\section*{Gel point of cyanate ester cyclotrimerization}

A cyanate ester resin cures by the addition of three cyanate groups to form one 1,3,5-triazine ring,
\begin{equation}
3\,\mathrm{R{-}O{-}C{\equiv}N}\;\longrightarrow\;\mathrm{C_3N_3(OR)_3},
\label{eq:reaction}
\end{equation}
where R stands for the rest of a monomer, including its other cyanate groups. The \emph{conversion} $p$ is the fraction of all cyanate groups that have entered rings. The \emph{gel point} $p_c$ is the conversion above which a nonzero fraction of the monomers belongs to an infinite molecule, the gel.

\subsection*{Premises and conventions}

\begin{description}
\item[P1.] The resin consists of identical monomers, each carrying $f\ge 2$ cyanate groups. A dicyanate has $f=2$.
\item[P2.] Every group that reacts does so by reaction~\eqref{eq:reaction}, which is irreversible and releases no by-product.
\item[P3.] Each group has reacted with probability $p$, independently of all other groups, including those on the same monomer. The two ring partners of a reacted group are drawn at random from all reacted groups. This is the mean-field premise.
\item[P4.] The number $N$ of monomers tends to infinity, and within any finite distance of a randomly chosen monomer the structure is a tree: no path through monomers and triazine rings returns to its start. A triazine ring counts as a three-way junction and not as a loop.
\end{description}

Choose a monomer at random and call it the \emph{root}. \emph{Shell} $n$ is the set of monomers reached from the root by crossing $n$ rings, and $Z_n$ is their number. The \emph{branch} behind a cyanate group consists of all monomers reached by leaving its monomer through that group, moving away from the root. The branch behind an unreacted group is empty.

\subsection*{Step 1: growth from shell to shell}

The root has $f$ groups, of which $fp$ have reacted on average, by P3. By P2 each reacted group shares its ring with two other groups. By P4 these sit on two different monomers that have not been counted before. The mean population of the first shell is therefore
\begin{equation}
\langle Z_1\rangle = 2fp .
\label{eq:first}
\end{equation}

A monomer in shell $n\ge 1$ has used one group to join the ring through which it was reached, and $f-1$ groups remain. By the independence in P3, knowing that the first group has reacted leaves the probability $p$ for each of the others unchanged. Each of these that has reacted brings two new monomers. The mean number of monomers that one monomer contributes to the next shell is thus
\begin{equation}
m = kp, \qquad k = 2(f-1).
\label{eq:m}
\end{equation}
We call $m$ the branching ratio. It is the same for every monomer outside the root, so $\langle Z_{n+1}\rangle = m\langle Z_n\rangle$, and with Eq.~\eqref{eq:first}
\begin{equation}
\langle Z_n\rangle = 2fp\,m^{\,n-1}, \qquad n\ge 1 .
\label{eq:shell}
\end{equation}
The mean shell population decays geometrically for $m<1$ and grows geometrically for $m>1$.

\subsection*{Step 2: average molecular size}

Let $X$ be the number of monomers in a molecule. All monomers have the same mass (P1) and no mass is lost in the reaction (P2). The probability that the root lies in a molecule of size $X$ therefore equals the weight fraction of such molecules, and the mean size of the root's molecule is the weight-average degree of polymerization $X_w$. Adding the root and all shells gives a geometric series, which converges for $m<1$:
\begin{equation}
X_w = 1+\sum_{n=1}^{\infty}2fp\,m^{\,n-1}
    = 1+\frac{2fp}{1-m}
    = \frac{1+2p}{1-2(f-1)p}.
\label{eq:Xw}
\end{equation}
The last equality uses $1-2(f-1)p+2fp=1+2p$. The weight average diverges as $m$ approaches 1 from below.

The number average $X_n$ follows from counting molecules. The $Nfp$ reacted groups form $Nfp/3$ rings. While all molecules are finite trees, each new ring merges three molecules into one and lowers their number by two. There remain $N(1-2fp/3)$ molecules, so
\begin{equation}
X_n=\frac{1}{1-2fp/3}.
\label{eq:Xn}
\end{equation}
At $m=1$ this equals $3(f-1)/(2f-3)$, which is finite and is 3 for a dicyanate.

\subsection*{Step 3: the probability of a finite branch}

The gel point is defined by the existence of an infinite molecule, so we need the probability $u$ that the branch behind a given group is finite. Let $u_n$ be the probability that this branch contains no monomer at a distance of $n$ rings. A branch is empty when its group is unreacted, so $u_1=1-p$.

A branch fails to reach distance $n+1$ in two mutually exclusive ways. Either the group is unreacted, with probability $1-p$, or it has reacted and none of the $k=2(f-1)$ onward branches of its two ring partners reaches distance $n$. By P3 and P4 these $k$ branches are independent and have the same statistics as the original one. Hence
\begin{equation}
u_{n+1}=g(u_n), \qquad g(u)=1-p+p\,u^{k},
\label{eq:recursion}
\end{equation}
and the starting value $u_0=0$ reproduces $u_1=1-p$.

A branch that does not reach distance $n$ does not reach distance $n+1$ either, so the sequence $u_n$ is nondecreasing. It is bounded by 1 and therefore converges. Each shell holds finitely many monomers, so a branch is finite when, and in no other case than when, it ends at some finite distance. The limit of $u_n$ is thus $u$, and the continuity of $g$ gives
\begin{equation}
u=1-p+p\,u^{k}.
\label{eq:fixed}
\end{equation}

To select the right solution, let $u^*$ be any solution of Eq.~\eqref{eq:fixed} in $[0,1]$. We have $u_0\le u^*$. Because $g$ is nondecreasing on $[0,1]$, $u_n\le u^*$ implies $u_{n+1}\le g(u^*)=u^*$. By induction $u\le u^*$, so $u$ is the \emph{smallest} solution in $[0,1]$.

\subsection*{Step 4: the gel point}

With the identity $1-u^k=(1-u)(1+u+\dots+u^{k-1})$, Eq.~\eqref{eq:fixed} factorizes as
\begin{equation}
u-g(u)=(1-u)\left[\,p\sum_{j=0}^{k-1}u^{j}-1\right]=0 .
\label{eq:factor}
\end{equation}
The value $u=1$ solves this at every conversion. For $p>0$ the square bracket increases strictly with $u$, from $p-1\le 0$ at $u=0$ to $kp-1=m-1$ at $u=1$. There are two cases.

If $m\le 1$, the bracket is negative for $0\le u<1$. The smallest solution is then $u=1$, and every branch is finite with probability one.

If $m>1$, the bracket has a single zero in $0\le u<1$, by continuity and monotonicity. This zero is the smallest solution, and a branch is infinite with the nonzero probability $1-u$.

The root belongs to a finite molecule when all $f$ of its independent branches are finite. The weight fraction of gel is therefore
\begin{equation}
w_g=1-u^{f}.
\label{eq:wg}
\end{equation}
It vanishes for $m\le 1$ and is positive for $m>1$. Setting $m=1$ in Eq.~\eqref{eq:m} gives the gel point under premises P1 to P4:
\begin{equation}
\boxed{\,p_c=\frac{1}{2(f-1)}\,}
\label{eq:pc}
\end{equation}
This is also the conversion at which $X_w$ in Eq.~\eqref{eq:Xw} diverges. The factor 2 counts the partners of a group in its ring, and the factor $f-1$ counts the onward groups of each partner. No rate constant enters, so cure schedules that satisfy the premises share the same gel conversion.

For a dicyanate, $k=2$ and $p_c=1/2$. The bracket in Eq.~\eqref{eq:factor} vanishes when $p(1+u)=1$, so
\begin{equation}
u=\frac{1-p}{p}, \qquad w_g=\frac{2p-1}{p^{2}}, \qquad \tfrac12\le p\le 1 .
\label{eq:di}
\end{equation}

\subsection*{Step 5: two changes of premise for a dicyanate}

Each of the following two models leads to Eq.~\eqref{eq:fixed} with $k=2$ and with $p$ replaced by an effective probability $p_{\mathrm{eff}}$. By Step 4, each gels at $p_{\mathrm{eff}}=1/2$.

\paragraph{Monocyanate in the resin.} Replace P1 by a mixture of dicyanate with a mole fraction $x$ of monocyanate, and keep P2 to P4. The fraction of all groups that sit on monocyanates is $a=x/[x+2(1-x)]=x/(2-x)$. Let $v$ be the probability that the structure beyond a given ring partner is finite. The partner is a monocyanate with probability $a$, and the path ends there; otherwise it has one onward group. Thus $v=a+(1-a)u$, with $u=1-p+pv^2$. Eliminating $u$ gives
\begin{equation}
v=1-p_{\mathrm{eff}}+p_{\mathrm{eff}}\,v^{2}, \qquad p_{\mathrm{eff}}=(1-a)p .
\end{equation}
Since $v<1$ is equivalent to $u<1$, the gel point is
\begin{equation}
p_c=\frac{1}{2(1-a)}, \qquad 0\le a<\tfrac12 .
\label{eq:mono}
\end{equation}

\paragraph{Smallest loops.} Keep P1 and P2, but let a fraction $\lambda$ of the dicyanate monomers have both groups in the same ring. Assume that the groups of the other monomers are distributed independently and at random over the unreacted state and the remaining ring positions, and that there are no other loops. Per monomer there are $2p/3$ rings, and $\lambda$ of them hold a looped monomer, which requires $\lambda\le 2p/3$. Such a ring has one further position and is a dead end. The other $2p/3-\lambda$ rings are three-way junctions and hold $2p-3\lambda$ groups, out of the $2(1-\lambda)$ groups on unlooped monomers. A group on an unlooped monomer therefore leads to a three-way junction with probability
\begin{equation}
p_{\mathrm{eff}}=\frac{2p-3\lambda}{2(1-\lambda)},
\end{equation}
and otherwise its branch is finite. Setting $p_{\mathrm{eff}}=1/2$ gives $2p-3\lambda=1-\lambda$, that is
\begin{equation}
p_c=\tfrac12+\lambda_c ,
\label{eq:loop}
\end{equation}
where $\lambda_c$ is the looped fraction at the gel point.

\subsection*{Numerical illustration}

Suppose that a dicyanate resin for a package substrate is measured to gel at $p_{\mathrm{obs}}=0.60$, a reading taken as given for this example. Equation~\eqref{eq:pc} with $f=2$ gives the ideal value $p_c=0.50$. The reading is higher by 0.10 in conversion, or by 20\,\% of the ideal value. It corresponds to $2p_{\mathrm{obs}}/3=0.400$ rings per monomer, against 0.333 at the ideal gel point.

At the conversion $p_{\mathrm{obs}}$ an ideal dicyanate would have the branching ratio $m=1.20$. By Eq.~\eqref{eq:di} it would have $u=0.667$ and a gel fraction $w_g=0.556$, whereas the resin of the example is just beginning to gel. If the reading is correct, this resin violates at least one of P1 to P4 with $f=2$.

The plot below shows the gel fraction $w_g=1-u^f$ against the conversion under P1 to P4, for the dicyanate and, for comparison, for monomers with $f=3$ and $f=4$. Each curve stays at zero up to its gel point, $p_c=1/2$, $1/4$ and $1/6$ respectively, and then rises steeply toward 1. The vertical line marks the reading $p_{\mathrm{obs}}=0.60$, at which an ideal dicyanate would already have 56\,\% of its mass in the gel.

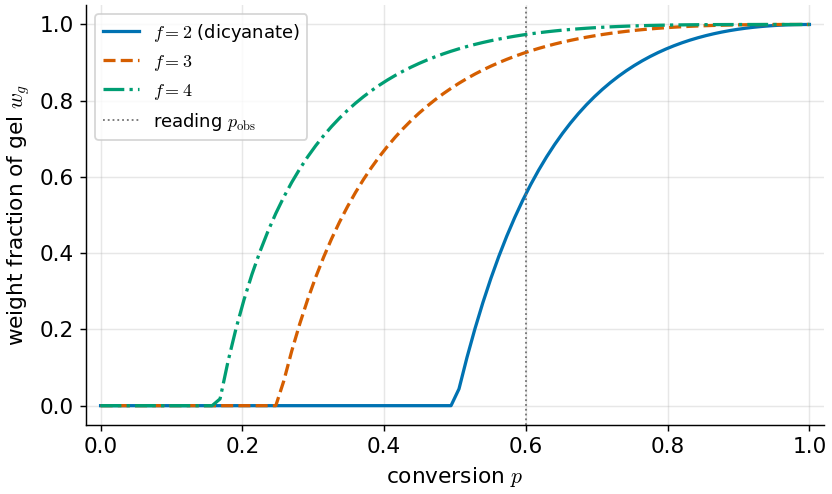

In the monocyanate model, Eq.~\eqref{eq:mono} reproduces the reading with $a=1-1/(2p_{\mathrm{obs}})=0.167$, which is a mole fraction $x=2a/(1+a)=0.286$. In the loop model, Eq.~\eqref{eq:loop} reproduces it with $\lambda_c=p_{\mathrm{obs}}-1/2=0.10$, so that a fraction $3\lambda_c/(2p_{\mathrm{obs}})=0.25$ of the rings are dead ends. These fractions belong to the two models, and since both give a gel point of 0.60, the gel conversion by itself does not decide between them.